\section*{Noise at many contacts, and the sign of cross-correlations of non-interacting electrons}

A conductor with several contacts carries fluctuating currents $I_a(t)$. This guide derives their zero-frequency correlations from a scattering matrix, proves that two different contacts never have a positive correlation under the stated premises, and applies the result to a graphene p--n junction that splits an edge channel. At each \textbf{Predict}, cover the lines below it and answer first.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Electrons do not interact, and they scatter elastically and coherently. The amplitudes from the channels of contact $b$ to those of contact $a$ form the block $s_{ab}(E)$ of a unitary matrix $s(E)$.
\item Operators $\hat a_i(E)$ remove electrons from the incoming channels, with $\{\hat a_i(E),\hat a_j^\dagger(E')\}=\delta_{ij}\delta(E-E')$. The outgoing operators are $\hat b=s\hat a$.
\item Incoming states are occupied independently of one another. A state from contact $c$ is filled with probability $f_c(E)$, where $0\le f_c\le 1$. This distribution need not be a Fermi function.
\item The speed in each channel is constant over the energies that contribute.
\end{enumerate}

The letter $e$ is the elementary charge, and $I_a$ is $e$ times the net number of electrons per unit time that enter the conductor from contact $a$. Reversing the sign of the carrier charge leaves every product of two currents unchanged. With $\Delta I_a=I_a-\langle I_a\rangle$, the noise is defined as
\begin{equation}
S_{ab}=\int_{-\infty}^{\infty}dt\,\langle \Delta I_a(t)\Delta I_b(0)+\Delta I_b(0)\Delta I_a(t)\rangle .
\label{def}
\end{equation}

\subsection*{2. The current operator}

By premise 4, an incoming channel has the flux-normalised field
\begin{equation}
\hat\psi_i(t)=\frac{1}{\sqrt h}\int dE\,e^{-iEt/\hbar}\,\hat a_i(E),
\end{equation}
so that $\hat\psi_i^\dagger\hat\psi_i$ counts electrons per unit time. The outgoing field has $\hat b_i$ in place of $\hat a_i$. Let $P_a$ be the projector on the channels of contact $a$.

\textbf{Predict.} The current is the incoming flux minus the outgoing flux. Which matrix stands between $\hat a^\dagger$ and $\hat a$?

The incoming part gives $P_a$. The outgoing part contains $\hat b^\dagger P_a\hat b=\hat a^\dagger s^\dagger P_a s\,\hat a$. Hence
\begin{equation}
I_a(t)=\frac eh\iint dE\,dE'\,e^{i(E-E')t/\hbar}\sum_{ij}\hat a_i^\dagger(E)A_{ij}(a;E,E')\hat a_j(E'),
\label{current}
\end{equation}
\begin{equation}
A(a;E,E')=P_a-s^\dagger(E)P_a\,s(E').
\end{equation}
At equal energies we write $A(a)$. Its block between contacts $c$ and $d$ is
\begin{equation}
A_{cd}(a)=\delta_{ac}\delta_{ad}\,1-s_{ac}^\dagger s_{ad}.
\end{equation}

\subsection*{3. From four operators to the noise formula}

The product of two currents contains $\hat a_i^\dagger(E_1)\hat a_j(E_2)\hat a_k^\dagger(E_3)\hat a_l(E_4)$. Premise 3 permits Wick's theorem, which turns its average into a sum over pairings.

\textbf{Predict.} Which pairing survives when the product of the mean currents is subtracted?

Pairing the first operator with the second, and the third with the fourth, reproduces the product of means. Pairs of two creators or two annihilators vanish. What remains is
\begin{equation}
\langle \hat a_i^\dagger \hat a_l\rangle\langle \hat a_j\hat a_k^\dagger\rangle
=\delta_{il}\delta(E_1-E_4)f_i(E_1)\;\delta_{jk}\delta(E_2-E_3)[1-f_j(E_2)],
\end{equation}
where $f_i$ is the occupation of the contact to which channel $i$ belongs. The sign is positive because moving $\hat a_l$ next to $\hat a_i^\dagger$ passes it across two operators. Therefore
\begin{equation}
\begin{split}
\langle\Delta I_a(t)\Delta I_b(0)\rangle=\frac{e^2}{h^2}\iint dE\,dE'\,e^{i(E-E')t/\hbar}
\sum_{ij}&A_{ij}(a;E,E')A_{ji}(b;E',E)\\
&\times f_i(E)[1-f_j(E')].
\end{split}
\end{equation}
The time integral of the exponential is $h\,\delta(E-E')$. It removes one energy integral and one factor $1/h$. The opposite operator order gives the same matrix elements with $i$ and $j$ exchanged in the occupations. Adding both orders, and collecting channels into contact blocks, yields
\begin{equation}
\boxed{\;S_{ab}=\frac{e^2}{h}\sum_{cd}\int dE\,\mathrm{Tr}[A_{cd}(a)A_{dc}(b)]\,
\bigl[f_c(1-f_d)+f_d(1-f_c)\bigr]\;}
\label{noise}
\end{equation}
This holds for any number of contacts and channels under the premises of Section 1.

\subsection*{4. The sign of a cross-correlation}

Individual terms of \eqref{noise} do not show their sign when $a\ne b$. To expose it, let $F$ be the diagonal matrix of incoming occupations, and write $S_{ab}=(e^2/h)\int dE\,K_{ab}$. Multiplying out the occupation factors and using the cyclic property of the trace gives
\begin{equation}
K_{ab}=\mathrm{Tr}\bigl[F\{A(a)A(b)+A(b)A(a)\}\bigr]-2\,\mathrm{Tr}[F A(a)F A(b)].
\label{K}
\end{equation}

\textbf{Linear terms.} For $a\neq b$ we have $P_aP_b=0$. Unitarity also gives $s^\dagger P_a s\,s^\dagger P_b s=s^\dagger P_aP_b s=0$. Thus
\begin{equation}
A(a)A(b)=-P_a s^\dagger P_b s-s^\dagger P_a s P_b .
\end{equation}
Define $\mathcal T_{ab}=\mathrm{Tr}[s_{ab}^\dagger s_{ab}]\ge0$, the total transmission from $b$ to $a$. Since $FP_a=f_aP_a$,
\begin{equation}
\mathrm{Tr}[F A(a)A(b)]=-f_a\mathcal T_{ba}-f_b\mathcal T_{ab}.
\end{equation}
The expression is symmetric under exchange of $a$ and $b$, so the other order contributes the same amount.

\textbf{Quadratic term.} Expanding the two factors $A$ gives four traces. The one with two bare projectors vanishes, since $FP_aFP_b=0$. The two mixed ones give $-f_a^2\mathcal T_{ba}$ and $-f_b^2\mathcal T_{ab}$. The last is
\begin{equation}
\mathrm{Tr}[F s^\dagger P_a s F s^\dagger P_b s]=\mathrm{Tr}[P_aGP_bG]=\mathrm{Tr}[G_{ab}G_{ab}^\dagger],
\qquad G=sFs^\dagger .
\end{equation}
Here $G$ is Hermitian, so $G_{ba}=G_{ab}^\dagger$.

\textbf{Predict.} Insert these pieces in \eqref{K}. What happens to the terms in $f_a$ and $f_a^2$?

They combine into $-2f_a(1-f_a)\mathcal T_{ba}$, and the terms in $f_b$ combine likewise:
\begin{equation}
\boxed{\;
\begin{aligned}
S_{ab}=-\frac{2e^2}{h}\int dE\,\bigl\{&f_a(1-f_a)\mathcal T_{ba}+f_b(1-f_b)\mathcal T_{ab}\\
&+\mathrm{Tr}[G_{ab}G_{ab}^\dagger]\bigr\}\le0,\qquad a\neq b
\end{aligned}\;}
\label{negative}
\end{equation}
Each term in the braces is non-negative: the occupations lie between 0 and 1, transmissions are non-negative, and $\mathrm{Tr}[G_{ab}G_{ab}^\dagger]$ is a sum of squared moduli. This proves the negativity for any such occupations.

The matrix $G$ has a direct meaning. Applying $\hat b=s\hat a$ gives $\langle\hat b_j^\dagger(E)\hat b_i(E')\rangle=G_{ij}(E)\,\delta(E-E')$. The last term of \eqref{negative} therefore measures the coherence between waves that leave through different contacts.

\subsection*{5. A graphene splitter with two junctions}

Consider a model graphene strip in a perpendicular magnetic field. From left to right it has an n-type, a p-type and another n-type region. We assume one edge channel around each region, without further degeneracy. It runs counterclockwise in the n-type regions and clockwise in the p-type region. On either side of each p--n junction the two channels then run in the same direction, and the model lets them mix there.

Contact 1 sits at the left end of the strip, contact 2 on the lower edge of the p-type region, and contact 3 at the right end. Follow an electron from contact 1:
\begin{itemize}
\item It runs along the lower edge to the left junction, where it meets the channel from contact 2. It crosses into the p-type region with probability $p$, or returns to contact 1.
\item After crossing, it runs along the upper edge of the p-type region to the right junction, where it meets the channel from contact 3. It stays in the p-type region with probability $T$ and reaches contact 2. Otherwise it reaches contact 3.
\end{itemize}
Let $\hat m$ be the operator of the beam between the junctions. Phases can be absorbed in the channel operators without changing occupations or currents at equal energies, so we may choose
\begin{align}
\hat b_1&=\sqrt{1-p}\,\hat a_1-\sqrt p\,\hat a_2, & \hat m&=\sqrt p\,\hat a_1+\sqrt{1-p}\,\hat a_2,\\
\hat b_2&=\sqrt T\,\hat m+\sqrt{1-T}\,\hat a_3, & \hat b_3&=\sqrt{1-T}\,\hat m-\sqrt T\,\hat a_3 .
\end{align}
Eliminating $\hat m$ gives
\begin{equation}
s=\begin{pmatrix}
\sqrt{1-p} & -\sqrt p & 0\\
\sqrt{pT} & \sqrt{(1-p)T} & \sqrt{1-T}\\
\sqrt{p(1-T)} & \sqrt{(1-p)(1-T)} & -\sqrt T
\end{pmatrix}.
\label{smatrix}
\end{equation}
Its rows are orthonormal, as unitarity demands.

Now take zero temperature and raise the electrochemical potential of contact 1 by $eV>0$ above that of contacts 2 and 3. Take $p$ and $T$ constant over this energy window. Inside it $f_1=1$ and $f_2=f_3=0$, so the beam between the junctions has occupation $|\sqrt p|^2f_1=p$.

\textbf{Predict.} Does $S_{23}$ scale as $p$ or as $p^2$?

All occupations are 0 or 1, so the terms $f(1-f)$ in \eqref{negative} vanish. Below the window $F=1$ and $G=ss^\dagger=1$, which has no off-diagonal block. Above it $F=0$ and $G=0$. Inside it,
\begin{equation}
G_{23}=s_{21}s_{31}^*=p\sqrt{T(1-T)} .
\end{equation}
The noise contains the square of this coherence, integrated over an energy range $eV$:
\begin{equation}
\boxed{\;S_{23}=-\frac{2e^2}{h}\,eV\,p^2\,T(1-T)\;}
\label{splitter}
\end{equation}

\textbf{Predict.} Remove the left junction, and feed the right one directly from a source with $f_1=p$ in the window. Does the result change?

It does not. Now $s_{21}=\sqrt T$ and $s_{31}=\sqrt{1-T}$, so $G_{23}=s_{21}\,p\,s_{31}^*$ has the same value. The source term $f_1(1-f_1)$ does not enter $S_{23}$, because \eqref{negative} contains such terms for the two measured contacts alone.

\subsection*{6. A check by charge conservation}

Summing over contacts gives $\sum_bA(b)=1-s^\dagger s=0$. By \eqref{noise}, $\sum_bS_{ab}=0$.

For the strip, \eqref{negative} with $G_{12}=s_{11}s_{21}^*=\sqrt{p(1-p)T}$ gives
\begin{equation}
S_{12}=-\frac{2e^2}{h}\,eV\,p(1-p)T .
\end{equation}

\textbf{Predict.} What must $S_{22}$ be?

Since $S_{12}+S_{22}+S_{32}=0$ and $S_{32}=S_{23}$,
\begin{equation}
S_{22}=\frac{2e^2}{h}\,eV\,\bigl[p(1-p)T+p^2T(1-T)\bigr]=\frac{2e^2}{h}\,eV\,pT(1-pT).
\label{auto}
\end{equation}
The product $pT$ is the probability that an electron from contact 1 reaches contact 2. Equation \eqref{auto} is thus the partition noise of a single barrier with transmission $pT$.

\subsection*{7. Numerical illustration}

Apply a bias of $V=0.1$ mV to the model strip at zero temperature. Assume a crossing probability $p=0.5$ at the left junction and a probability $T=0.3$ of staying in the p-type region at the right one.

Averaging \eqref{current} gives $\langle I_a\rangle=(e/h)\int dE\,\mathrm{Tr}[FA(a)]$. The currents delivered to contacts 2 and 3 therefore have the magnitudes
\begin{align}
|\langle I_2\rangle|&=\frac{e^2}{h}V\,pT=0.581\ \mathrm{nA},\\
|\langle I_3\rangle|&=\frac{e^2}{h}V\,p(1-T)=1.36\ \mathrm{nA}.
\end{align}
Equation \eqref{splitter} gives the cross-correlation
\begin{equation}
S_{23}=-65.2\ \mathrm{fA^2\,s},
\end{equation}
where $1\ \mathrm{fA^2\,s}$ equals $1\ \mathrm{fA^2/Hz}$. The other two correlations that involve contact 2 are
\begin{equation}
S_{12}=-93.1\ \mathrm{fA^2\,s},\qquad
S_{22}=158\ \mathrm{fA^2\,s}.
\end{equation}
Before rounding, the three values add to zero, as charge conservation requires.

The cross-correlations $S_{12}$ and $S_{23}$ are compared here with the noise $S_{22}$ as the crossing probability $p$ varies, at zero temperature with $V=0.1$ mV and $T=0.3$ held fixed. Both cross-correlations stay at or below zero, but $S_{12}$ returns to zero at $p=1$, whereas $S_{23}$ keeps growing in magnitude as $p^2$. They are equal at $p=0.588$, and beyond it $S_{23}$ has the larger magnitude.

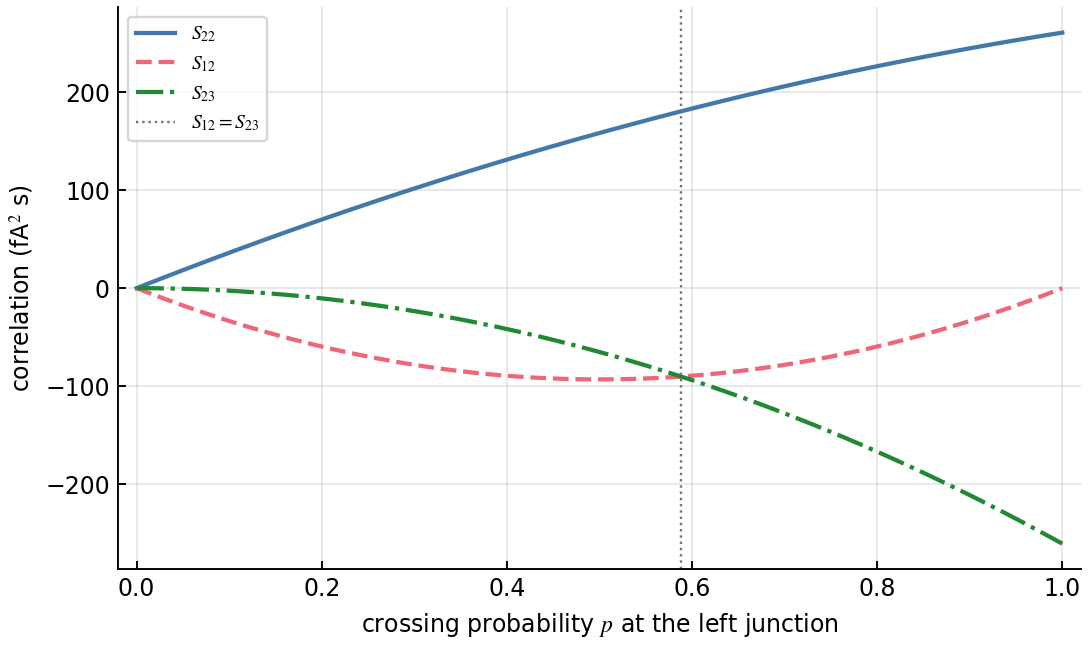

